# Flat-band shift as the first moment of oxide charge

> **The result.** For a metal-insulator-semiconductor capacitor with oxide charge density $\rho(x)$, where $x$ runs from the gate ($x=0$) to the semiconductor ($x=d$),
> $$V_{FB}=\phi_{ms}-\frac{1}{\varepsilon_{ox}}\int_0^d x\,\rho(x)\,dx .$$

**Comment 1: what is assumed.** The derivation rests on these premises.

- The structure is planar and laterally uniform, so all quantities depend on $x$ alone.
- The gate is a metal with no field in its interior.
- The oxide has one permittivity $\varepsilon_{ox}$ and carries no current.
- The charge density $\rho(x)$ is fixed: it does not change with gate voltage.
- The semiconductor is uniformly doped, and its bulk is neutral.

A charged sheet of areal density $\sigma$ is the limit of a thin layer that lies within $0\le x\le d$. Charge at the oxide-semiconductor interface is thereby counted in $\rho$, as a layer pressed against $x=d$ from the oxide side.

The field is $E=-d\psi/dx$, with $\psi$ the electrostatic potential, so a positive $E$ points from gate to semiconductor. The elementary charge $q$ is positive. The gate voltage $V_G$ is measured relative to the semiconductor bulk, and $V_{FB}$ is its value when the semiconductor bands are flat.

> **"The gate voltage divides into an oxide part, a semiconductor part and $\phi_{ms}$."**

**Comment 2: where $\phi_{ms}$ comes from.** A voltmeter reads a difference of Fermi levels, not of electrostatic potentials. With electron energies counted upward,
$$qV_G=E_{F,s}-E_{F,m},$$
where $m$ denotes the gate and $s$ the semiconductor bulk. A positive gate has the lower Fermi level, which fixes the sign.

The two Fermi levels can be connected through the conduction-band edge $E_c$ of the oxide. Let $B_m$ be the height of this edge above the gate Fermi level at $x=0$. Let $B_s$ be its height above the semiconductor Fermi level at $x=d$ when the semiconductor bands are flat. Both heights are taken to be independent of $\rho$ and $V_G$.

Let $\psi_s$ be the potential of the semiconductor surface minus that of its bulk. A positive $\psi_s$ lowers the electron energies at the surface by $q\psi_s$, and the oxide edge at $x=d$ goes down with them. Hence
$$E_{F,m}=E_c(0)-B_m,\qquad E_{F,s}=E_c(d)-B_s+q\psi_s .$$

Across the oxide the band edge follows $-q\psi$. With the oxide voltage $V_{ox}=\psi(0)-\psi(d)$, this gives
$$E_c(0)=E_c(d)-qV_{ox}.$$

Subtracting the Fermi levels removes $E_c(d)$:
$$V_G=V_{ox}+\psi_s+\phi_{ms},\qquad \phi_{ms}=\frac{B_m-B_s}{q}. \tag{1}$$

Here $\phi_{ms}$ is a voltage. If each barrier equals the work function on its side minus one common oxide electron affinity, the affinity cancels, and $\phi_{ms}$ is the work-function difference divided by $q$.

> **"At flat band, only the oxide voltage remains to be found."**

**Comment 3: flat band does not mean zero oxide field.** Flat bands mean that the potential is constant throughout the semiconductor. Two statements follow: $\psi_s=0$, and the field vanishes on the semiconductor side of $x=d$. Equation (1) becomes
$$V_{FB}=\phi_{ms}+V_{ox}. \tag{2}$$

Gauss's law then gives zero net charge in the semiconductor. The whole device is neutral, because the field also vanishes inside the gate. The gate charge per area must therefore be
$$Q_G=-\int_0^d\rho(x)\,dx .$$

No field line of the oxide charge enters the semiconductor. The field within the oxide supplies $V_{ox}$.

> **"Integrate Poisson's equation once."**

**Comment 4: which end fixes the constant.** In the oxide, Gauss's law in differential form reads
$$\varepsilon_{ox}\frac{dE}{dx}=\rho(x).$$
One integration needs one boundary value. The semiconductor end supplies it, since the field there is zero at flat band. Integrating from $x$ to $d$, with any interface layer included,
$$0-\varepsilon_{ox}E(x)=\int_x^d\rho(x')\,dx',$$
and therefore
$$E(x)=-\frac{1}{\varepsilon_{ox}}\int_x^d\rho(x')\,dx'. \tag{3}$$

The field at $x$ is set by the charge between $x$ and the semiconductor. For positive charge it is negative: it points toward the gate, where the compensating negative charge sits.

> **"Integrate again and the first moment appears."**

**Comment 5: how a double integral becomes a moment.** From $E=-d\psi/dx$,
$$V_{ox}=\psi(0)-\psi(d)=\int_0^d E(x)\,dx
=-\frac{1}{\varepsilon_{ox}}\int_0^d dx\int_x^d dx'\,\rho(x').$$

The region of integration is the triangle $0\le x\le x'\le d$. For an integrable $\rho$ the order may be exchanged by Fubini's theorem. At fixed $x'$, the variable $x$ runs from $0$ to $x'$, and $\rho(x')$ does not depend on it:
$$\int_0^d dx\int_x^d dx'\,\rho(x')
=\int_0^d dx'\,\rho(x')\int_0^{x'}dx
=\int_0^d x'\rho(x')\,dx'.$$

The factor $x'$ is thus the length of oxide over which the charge at $x'$ produces a field. Insertion in (2) gives
$$V_{FB}=\phi_{ms}-\frac{1}{\varepsilon_{ox}}\int_0^d x\,\rho(x)\,dx, \tag{4}$$
which is the stated result. With the oxide capacitance per area $C_{ox}=\varepsilon_{ox}/d$, it can also be written
$$V_{FB}=\phi_{ms}-\frac{1}{C_{ox}}\int_0^d\frac{x}{d}\,\rho(x)\,dx .$$

> **"Charge at the gate has no effect; charge at the semiconductor has full effect."**

**Comment 6: the two ends have the same gate charge.** Put a sheet $\sigma$ at $x_0$. Equation (3) gives $E=-\sigma/\varepsilon_{ox}$ for $x<x_0$ and $E=0$ for $x>x_0$. The oxide voltage is the field times the length on which it exists:
$$V_{ox}=-\frac{\sigma x_0}{\varepsilon_{ox}}=-\frac{\sigma}{C_{ox}}\frac{x_0}{d}. \tag{5}$$

At $x_0=0$ this is zero, and at $x_0=d$ it is $-\sigma/C_{ox}$. The flat-band gate charge is $-\sigma$ in both cases. What differs is the separation between the sheet and its compensating charge.

> **"The weight $x/d$ is an image-charge share."**

**Comment 7: the share belongs to a different bias.** At flat band the semiconductor carries no image charge at all. The share $x_0/d$ arises when the oxide voltage is zero. Let $E_1$ be the field on the gate side of the sheet and $E_2$ the field on the semiconductor side. Zero oxide voltage and Gauss's law at the sheet require
$$x_0E_1+(d-x_0)E_2=0,\qquad \varepsilon_{ox}(E_2-E_1)=\sigma .$$

The second equation gives $E_1=E_2-\sigma/\varepsilon_{ox}$. Substitution in the first gives $dE_2=\sigma x_0/\varepsilon_{ox}$, so
$$E_2=\frac{\sigma}{\varepsilon_{ox}}\frac{x_0}{d},\qquad
E_1=-\frac{\sigma}{\varepsilon_{ox}}\left(1-\frac{x_0}{d}\right).$$

The semiconductor then holds $-\varepsilon_{ox}E_2=-\sigma x_0/d$, and the gate holds $\varepsilon_{ox}E_1=-\sigma(1-x_0/d)$. Their sum is $-\sigma$, as neutrality demands.

To reach flat band from here, $E_2$ must be cancelled. A uniform additional field $-E_2$ does this without changing the jump at the sheet. It adds $-E_2d=-\sigma x_0/\varepsilon_{ox}$ to an oxide voltage that was zero, which reproduces (5). The image-charge argument and the double integration therefore agree, each at its own bias.

> **"The C-V curve is displaced along the voltage axis."**

**Comment 8: why the entire curve moves, not just one point.** Away from flat band the semiconductor has a charge $Q_s$ per area. Its bulk is field-free, so Gauss's law gives a field $-Q_s/\varepsilon_{ox}$ on the oxide side of the interface, beyond any interface layer counted in $\rho$. Equation (3) acquires this boundary value:
$$E(x)=-\frac{1}{\varepsilon_{ox}}\left[Q_s+\int_x^d\rho(x')\,dx'\right].$$

Integration over the oxide, with the same exchange of order, turns (1) into
$$V_G=\phi_{ms}+\psi_s-\frac{Q_s}{C_{ox}}-\frac{1}{\varepsilon_{ox}}\int_0^d x\,\rho(x)\,dx. \tag{6}$$

Consider the quasi-static curve, for which $Q_s$ is a function of $\psi_s$ alone, and let $C_s=-dQ_s/d\psi_s$ be positive. Neutrality gives $Q_G=-Q_s-\int_0^d\rho\,dx$. Since $\rho$ is fixed,
$$\frac{dQ_G}{d\psi_s}=C_s,\qquad \frac{dV_G}{d\psi_s}=1+\frac{C_s}{C_{ox}}.$$

The capacitance per area is the quotient,
$$C=\frac{dQ_G}{dV_G}=\left(\frac{1}{C_{ox}}+\frac{1}{C_s}\right)^{-1}.$$

At a given $\psi_s$ this value does not contain $\rho$. The voltage at which it occurs contains $\rho$ through the last term of (6), and that term does not depend on $\psi_s$. Every point of the curve therefore moves by the same voltage. 

> **"The shift gives the oxide charge."**

**Comment 9: it gives one moment.** Define the shift $\Delta V=V_{FB}-\phi_{ms}$ and the equivalent interface density
$$N_{eff}=-\frac{C_{ox}\,\Delta V}{q}=\frac{1}{qd}\int_0^d x\,\rho(x)\,dx. \tag{7}$$

This is the number of positive elementary charges per area that would cause the same shift if all of them sat at $x=d$. Any two profiles with equal first moments have equal $N_{eff}$, so the shift cannot distinguish them.

If $\rho\ge0$ everywhere, then $x\le d$ implies
$$\int_0^d x\,\rho\,dx\le d\int_0^d\rho\,dx .$$
In that case $N_{eff}$ is a lower bound on the areal number of elementary charges. Without the sign condition, a zero shift does not prove that charge is absent: positive and negative layers can have a vanishing first moment while both are present.

For a nonzero total charge $Q_{ox}=\int_0^d\rho\,dx$, define the centroid $\bar x=\int_0^d x\rho\,dx/Q_{ox}$. Then
$$\Delta V=-\frac{Q_{ox}\,\bar x}{\varepsilon_{ox}}. \tag{8}$$
A profile symmetric about $x_0$ has its centroid at $x_0$, so its width drops out of the shift.

> **"Let $x$ be the distance into the oxide."**

**Comment 10: from which side?** The moment of a profile with nonzero total charge depends on the origin. Let $y=d-x$ be the distance from the semiconductor. Replacing $x$ by $d-y$ in (4) gives
$$V_{FB}=\phi_{ms}-\frac{Q_{ox}}{C_{ox}}+\frac{1}{\varepsilon_{ox}}\int_0^d y\,\rho\,dy,$$
with $\rho$ evaluated at the same physical position. Merely renaming $x$ as $y$ in (4) would interchange the effects of the two interfaces.

> **"For a gate stack, use the same formula."**

**Comment 11: the moment needs a new weight.** Suppose the permittivity varies as $\varepsilon(x)$. Gauss's law now determines $\varepsilon(x)E(x)$, and the flat-band condition gives
$$\varepsilon(x)E(x)=-\int_x^d\rho(x')\,dx'.$$

Dividing by $\varepsilon(x)$, integrating and exchanging the order as in Comment 5,
$$V_{ox}=-\int_0^d\rho(x')\left[\int_0^{x'}\frac{dx}{\varepsilon(x)}\right]dx'.$$

The weight is the inverse of the capacitance per area between the gate and the charge. For uniform permittivity it reduces to $x'/\varepsilon_{ox}$. In a stack, geometrical distance is thus replaced by distance divided by local permittivity. The band-edge steps between layers, if independent of $\rho$, are constants to be added to $\phi_{ms}$.

> **"Example: a sodium sheet halfway through a thermal oxide."**

**Comment 12: the numbers, with their origin.** Take a model thermal oxide of thickness 50 nm with a sheet of Na$^+$ ions at $x_0=d/2$. The ions are held fixed, and each carries the charge $+q$. The assumed parameters of the model are a relative permittivity of 3.9, an ion density $N$ of 10¹² cm$^{-2}$, and a $\phi_{ms}$ of −0.5 V. There is no other oxide charge.

The oxide capacitance and the sheet charge are
$$C_{ox}=\frac{\varepsilon_{ox}}{d},\qquad \sigma=qN .$$
Their values are 69.1 nF/cm$^2$ and 160 nC/cm$^2$.

At flat band the field between gate and sheet is $-\sigma/\varepsilon_{ox}$, or −0.464 MV/cm. Between sheet and semiconductor it is zero. The field acts over half the oxide thickness, so
$$\Delta V=-\frac{\sigma}{\varepsilon_{ox}}\frac d2=-\frac{\sigma}{2C_{ox}},$$
which is −1.16 V. The flat-band voltage of the model capacitor follows from (4):

**$V_{FB}$ = −1.66 V.**

Equation (7) assigns to this shift an equivalent interface density of 5.00 × 10¹¹ cm$^{-2}$, half the density of ions present. An evaluation that placed all the charge at the semiconductor would thus miss half the sodium.

The same sheet at the two ends of the oxide shows the lever arm at work:

| Position of the sheet | $\Delta V$ (V) | $V_{FB}$ (V) |
|---|---:|---:|
| gate, $x_0=0$ | 0 | −0.5 |
| middle, $x_0=d/2$ | −1.16 | −1.66 |
| semiconductor, $x_0=d$ | −2.32 | −2.82 |

If the ions in the middle are instead spread evenly over a layer centred on $d/2$, equation (8) leaves the middle row unchanged, because the total charge and the centroid are unchanged.

The plot below shows the flat-band potential in the oxide, relative to $x=d$, for the same ion density of 10¹² cm$^{-2}$ and thickness of 50 nm; its value at the gate is $\Delta V$. The two sheets give the same slope on their gate side, but the sheet at the semiconductor keeps it over twice the length and so doubles the shift. Ions spread evenly over the whole oxide give a curved potential that meets the line of the middle sheet at the gate, at −1.16 V.

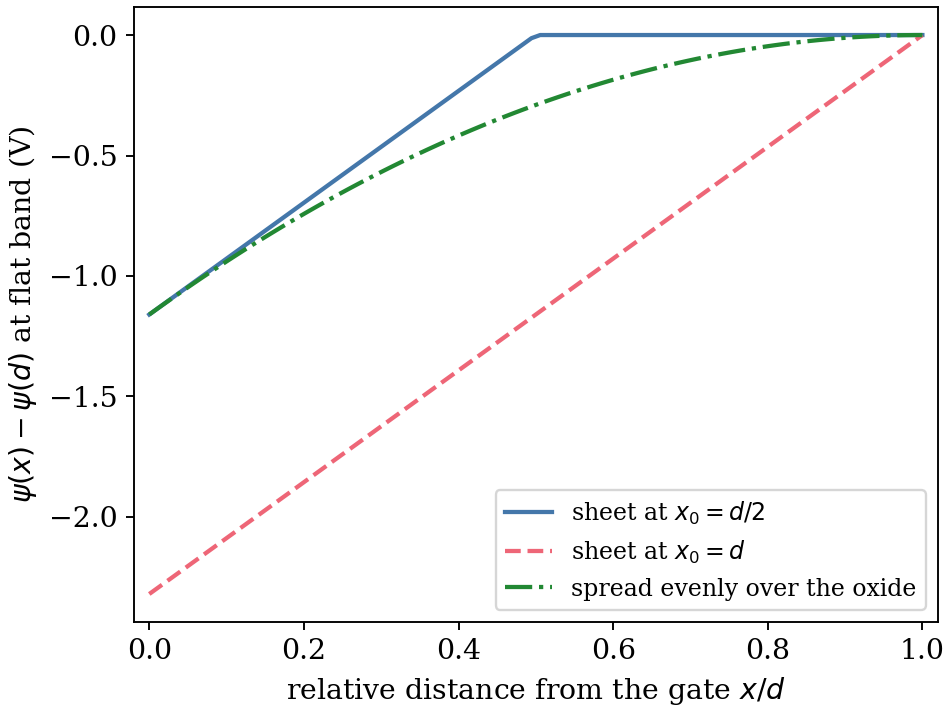

